\section*{How much metal stays dissolved after cooling}

A silicon wafer contains dissolved iron and, in its bulk, oxide precipitates that act as capture sites. On cooling, the solubility of the metal falls and the sites take up the excess, while diffusion slows down. The aim is the dissolved concentration $C_f$ that remains when capture has stopped.

\textbf{Conventions.} Temperature enters through $b=1/(k_BT)$, where $k_B$ is the Boltzmann constant. The schedule is $b=b_0+at$ with constant $a>0$ and start at $t=0$. The solubility is $C_{eq}=A\,e^{-E_sb}$ and the diffusion coefficient is $D=D_0e^{-E_db}$, with $E_s,E_d>0$. Concentrations are atoms per volume. Each problem asks for a prediction; cover the solution until you have made it.

\subsection*{Problem 1. The capture rate}

There are $n$ spherical sites per volume, each of fixed radius $R$. At a site's surface the dissolved concentration is $C_{eq}$; far from it, the concentration is the wafer's mean value $C$. Diffusion around each site is steady, and the sites do not disturb one another. Find $dC/dt$.

\textbf{Predict:} does the inflow to one site grow as $R$ or as $R^2$?

\textbf{Solution.} Steady diffusion with spherical symmetry requires $\rho^2\,dc/d\rho$ to be constant, where $\rho$ is the distance from the centre. The profile that meets both boundary values is
\begin{equation}
c(\rho)=C-(C-C_{eq})\frac{R}{\rho}.
\end{equation}
Its slope at the surface is $(C-C_{eq})/R$. Multiplied by $D$ and by the area $4\pi R^2$, this gives an inflow $4\pi RD(C-C_{eq})$. The inflow grows as $R$, because the larger area is partly offset by the smaller slope. Adding up $n$ sites per volume gives
\begin{equation}
\frac{dC}{dt}=-k\,(C-C_{eq}),\qquad k=k_0e^{-E_db},\qquad k_0=4\pi nRD_0 .
\label{eq:rate}
\end{equation}
The activation energy of capture is therefore that of diffusion.

\subsection*{Problem 2. A clock that counts capture}

Both $k$ and $C_{eq}$ change with time. Replace time by a variable in which the rate coefficient is constant.

\textbf{Predict:} the total capture still to come, $\int_t^\infty k\,dt'$, is a natural clock. Is it finite, although the cooling goes on without end?

\textbf{Solution.} Define
\begin{equation}
u=\int_t^\infty k\,dt'=\frac{1}{a}\int_b^\infty k_0e^{-E_db'}\,db'
=\frac{k_0}{aE_d}\,e^{-E_db}.
\end{equation}
It is finite, since $k$ falls exponentially in $b$. The clock runs backwards, from $u_0$ at the start to $0$ at the end. With the dimensionless numbers
\begin{equation}
q=\frac{aE_d}{k_0},\qquad p=\frac{E_s}{E_d},
\end{equation}
we have $e^{-E_db}=qu$, and hence
\begin{equation}
C_{eq}=A\,(e^{-E_db})^{p}=A\,q^p u^p .
\label{eq:ceq}
\end{equation}
Since $du=-k\,dt$, equation (\ref{eq:rate}) becomes
\begin{equation}
\frac{dC}{du}=C-C_{eq}(u).
\label{eq:clock}
\end{equation}
The sign has changed because $u$ decreases as time advances. The exponential solubility has become a power of the clock variable.

\subsection*{Problem 3. The complete solution}

The wafer starts with concentration $C_0$ at $u=u_0$. Solve (\ref{eq:clock}) and read off the final level.

\textbf{Predict:} by what factor does the memory of $C_0$ shrink during the whole cooling?

\textbf{Solution.} Multiply (\ref{eq:clock}) by $e^{-u}$ to obtain
\begin{equation}
\frac{d}{du}\left(Ce^{-u}\right)=-C_{eq}(u)\,e^{-u}.
\end{equation}
Integration from $u$ to $u_0$ gives
\begin{equation}
C(u)=C_0e^{u-u_0}+\int_u^{u_0}C_{eq}(v)\,e^{u-v}\,dv .
\label{eq:sol}
\end{equation}
The final level is the value at $u=0$:
\begin{equation}
C_f=C_0e^{-u_0}+Aq^p\int_0^{u_0}v^pe^{-v}\,dv .
\label{eq:final}
\end{equation}
The memory of the start shrinks by $e^{-u_0}$. The integral collects the solubilities passed on the way, each weighted by the chance $e^{-v}$ that metal dissolved at clock reading $v$ escapes all later capture.

\subsection*{Problem 4. Fast early capture}

Let $k_0/a$ grow at fixed $b_0$, $C_0$, $A$ and $p$, so that $u_0\to\infty$. Find the leading form of $C_f$.

\textbf{Predict:} the prefactor $Aq^p$ itself tends to zero in this limit. Can the term with $C_0$ still be dropped?

\textbf{Solution.} Compare both terms of (\ref{eq:final}) with $Aq^p$. By (\ref{eq:ceq}), $Aq^p=C_{eq}(b_0)\,u_0^{-p}$, so
\begin{equation}
\frac{C_f}{Aq^p}=\frac{C_0}{C_{eq}(b_0)}\,u_0^{p}e^{-u_0}+\int_0^{u_0}v^pe^{-v}\,dv .
\end{equation}
The first term tends to zero, because the exponential outweighs the power. The term with $C_0$ can be dropped. The integral tends to $\Gamma(1+p)$, the definition of the gamma function. The limiting form is
\begin{equation}
\boxed{\;C_\infty=A\,\Gamma\!\left(1+\frac{E_s}{E_d}\right)\left(\frac{aE_d}{k_0}\right)^{E_s/E_d}\;}
\label{eq:main}
\end{equation}
Neither the starting concentration nor the starting temperature appears in it.

\subsection*{Problem 5. A case that can be checked by hand}

Take $E_s=E_d$ and a start at $C_0=C_{eq}(b_0)+Aq$. Find $C$ at all later times and compare its end value with (\ref{eq:main}).

\textbf{Predict:} does the excess $C-C_{eq}$ grow, shrink or stay the same?

\textbf{Solution.} Try a constant excess $Aq$. The capture term in (\ref{eq:rate}) is then
\begin{equation}
-k\,Aq=-k_0e^{-E_db}\,A\,\frac{aE_d}{k_0}=-aE_dA\,e^{-E_db}.
\end{equation}
The solubility changes at the rate $dC_{eq}/dt=-aE_sAe^{-E_sb}$, which is the same expression when $E_s=E_d$. The trial form therefore solves the rate equation, and the excess stays the same:
\begin{equation}
C=C_{eq}+Aq .
\end{equation}
As $b\to\infty$, $C_{eq}$ vanishes and $C_f=Aq$. Equation (\ref{eq:main}) gives $A\,\Gamma(2)\,q=Aq$, in agreement.

\subsection*{Problem 6. A saturated start and the error of the limit}

A long anneal at the starting temperature leaves $C_0=C_{eq}(b_0)$. Find $C_f$ for finite $u_0$.

\textbf{Predict:} is $C_\infty$ too high or too low?

\textbf{Solution.} Integrate (\ref{eq:sol}) by parts, using $e^{u-v}=-\,d(e^{u-v})/dv$. The boundary term at $u_0$ cancels the term with $C_0$, and the one at $u$ is $C_{eq}(u)$. What remains is
\begin{equation}
C(u)-C_{eq}(u)=\int_u^{u_0}e^{u-v}\,\frac{dC_{eq}}{dv}\,dv\;\ge 0 .
\label{eq:excess}
\end{equation}
The wafer is never undersaturated, so the sites never give metal back. At $u=0$ the solubility is zero, and $dC_{eq}/dv=Aq^p\,p\,v^{p-1}$ gives
\begin{equation}
C_f=Aq^p\,p\int_0^{u_0}v^{p-1}e^{-v}\,dv .
\end{equation}
Since $p\,\Gamma(p)=\Gamma(1+p)$, division by $C_\infty$ yields
\begin{equation}
\frac{C_f}{C_\infty}=1-\varepsilon,\qquad
\varepsilon=\frac{1}{\Gamma(p)}\int_{u_0}^{\infty}v^{p-1}e^{-v}\,dv .
\label{eq:eps}
\end{equation}
As $\varepsilon>0$, the limiting form is too high. For $u_0\to0$ the expression for $C_f$ tends to $Aq^pu_0^p=C_0$: without capture, all the metal stays dissolved.

\subsection*{Problem 7. Freeze-in temperature and control}

Define $T_f$ as the temperature at which the solubility equals $C_\infty$. Find $T_f$ and the capture rate there. Then find how $C_\infty$ responds to the cooling rate and to the number of sites.

\textbf{Predict:} if $a$ is halved, does $C_\infty$ halve?

\textbf{Solution.} Setting $Aq^pu_f^p=Aq^p\,\Gamma(1+p)$ gives
\begin{equation}
u_f=\Gamma(1+p)^{1/p}.
\end{equation}
From $e^{-E_db}=qu$ it follows, for $qu_f<1$, that
\begin{equation}
k_BT_f=\frac{E_d}{-\ln(q\,u_f)} .
\label{eq:tf}
\end{equation}
The capture rate at any clock reading is $k=k_0qu=aE_du$, so at $T_f$ it equals $aE_du_f$. Freeze-in thus belongs to a fixed ratio between the capture rate and $aE_d$, the rate at which $\ln k$ falls.

Insert $k_0=4\pi nRD_0$ into (\ref{eq:main}) to see the controls:
\begin{equation}
C_\infty\propto\left(\frac{a}{nRD_0}\right)^{p}.
\end{equation}
Halving $a$ multiplies $C_\infty$ by $2^{-p}$, which is one half when $p=1$. Doubling $n$ at fixed $R$ has the same effect as halving $a$.

\subsection*{Problem 8. Iron in internally gettered silicon}

A model wafer is saturated with iron at 900~$^\circ$C and then cooled at constant $a$. The cooling rate at the start is 0.5~K/s. The model uses these assumed parameters:

\begin{center}
\begin{tabular}{lll}
Quantity & Assumed value & Unit\\ \hline
Solubility prefactor $A$ & 10²⁶ & cm$^{-3}$\\
Solution energy $E_s$ & 2.9 & eV\\
Diffusion prefactor $D_0$ & 0.001 & cm$^2$/s\\
Diffusion barrier $E_d$ & 0.7 & eV\\
Site density $n$ & 10⁹ & cm$^{-3}$\\
Site radius $R$ & 50 & nm\\
Volume added per captured atom & 0.05 & nm$^3$
\end{tabular}
\end{center}

Find the final dissolved concentration, check that early capture is fast, and locate the freeze-in temperature. The results belong to this model.

\textbf{Predict:} which number must you compute first to know whether (\ref{eq:main}) may be used?

\textbf{Solution.}

\emph{Step 1: the schedule.} From $b=1/(k_BT)$,
\begin{equation}
\frac{dT}{dt}=-a\,k_BT^2 .
\end{equation}
The starting temperature $T_0$ is 1173.15~K, so the stated initial cooling rate gives $a=$ 0.00422~eV$^{-1}$s$^{-1}$. The cooling rate falls as $T^2$. Reaching 300~K takes 6830~s.

\emph{Step 2: the capture clock.} Equation (\ref{eq:rate}) gives $k_0=$ 62.8~s$^{-1}$. The dimensionless numbers are $q=$ 4.70 × 10⁻⁵ and $p=$ 4.14. The deciding number is
\begin{equation}
u_0=\frac{e^{-E_db_0}}{q},
\end{equation}
which equals 20.9. With this value, (\ref{eq:eps}) gives $\varepsilon=$ 1.8 × 10⁻⁶, so the limiting form overestimates $C_f$ by less than one part in a thousand.

\emph{Step 3: the final level.} The starting concentration is the solubility at $T_0$, 3.48 × 10¹³~cm$^{-3}$. Equation (\ref{eq:main}) gives
\begin{center}
$C_\infty=$ 3.50 × 10⁹~cm$^{-3}$.
\end{center}
The fraction of the initial iron that stays dissolved is 1.00 × 10⁻⁴.

\emph{Step 4: where the level freezes.} Here $u_f=$ 2.27, and (\ref{eq:tf}) gives $T_f=$ 888~K, or 615~$^\circ$C. The capture rate at that temperature is 0.00670~s$^{-1}$.

\emph{Step 5: is cooling to 300~K enough?} Let $u_e$ be the clock reading at this temperature. Integrating $d(Ce^{-u})/du$ from $0$ to $u_e$ gives
\begin{equation}
C(u_e)=e^{u_e}\left[C_f-\int_0^{u_e}C_{eq}(v)e^{-v}\,dv\right]\le e^{u_e}C_f .
\end{equation}
By (\ref{eq:excess}) the concentration never rises during cooling, so also $C(u_e)\ge C_f$. With $u_e=$ 3.70 × 10⁻⁸, the level at 300~K lies above $C_f$ by a fraction of at most $e^{u_e}-1$, which is less than one part in a million.

Temperature $T$ is the varied parameter in the plot of the dissolved concentration $C$ and the solubility $C_{eq}$, for a saturated start at 900~$^\circ$C, an initial cooling rate of 0.5~K/s and the other parameters fixed at their values in the table. As the wafer cools, from right to left, $C$ first stays close to $C_{eq}$, then separates from it and levels off at $C_\infty$. The solubility keeps falling and crosses that level at $T_f$, where $C$ itself is still above its final value.

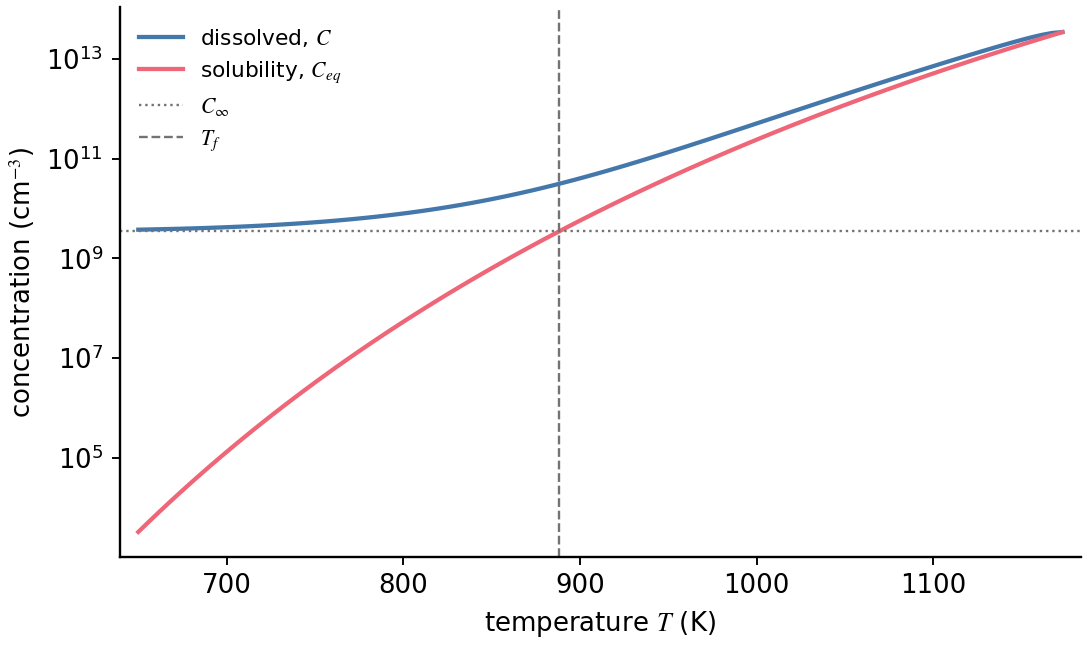

\emph{Step 6: is the fixed radius consistent?} The sites can capture at most $C_0$ atoms per volume. With the assumed volume per atom, the relative growth in site volume is at most
\begin{equation}
f=\frac{C_0\,\Omega}{\tfrac{4}{3}\pi R^3n},
\end{equation}
where $\Omega$ is the volume added per atom. Its value is 0.00332. Since $(1+f)^{1/3}-1\le f/3$, the radius grows by a fraction of at most 0.00111.

\emph{Step 7: use the controls.} Halving $a$ multiplies $C_\infty$ by $2^{-p}=$ 0.0566. To lower $C_\infty$ tenfold at the original $a$ and $R$, the site density must rise by the factor $10^{1/p}=$ 1.74. The exponent $p=E_s/E_d$ turns a modest change in capture into a larger change in the iron left behind.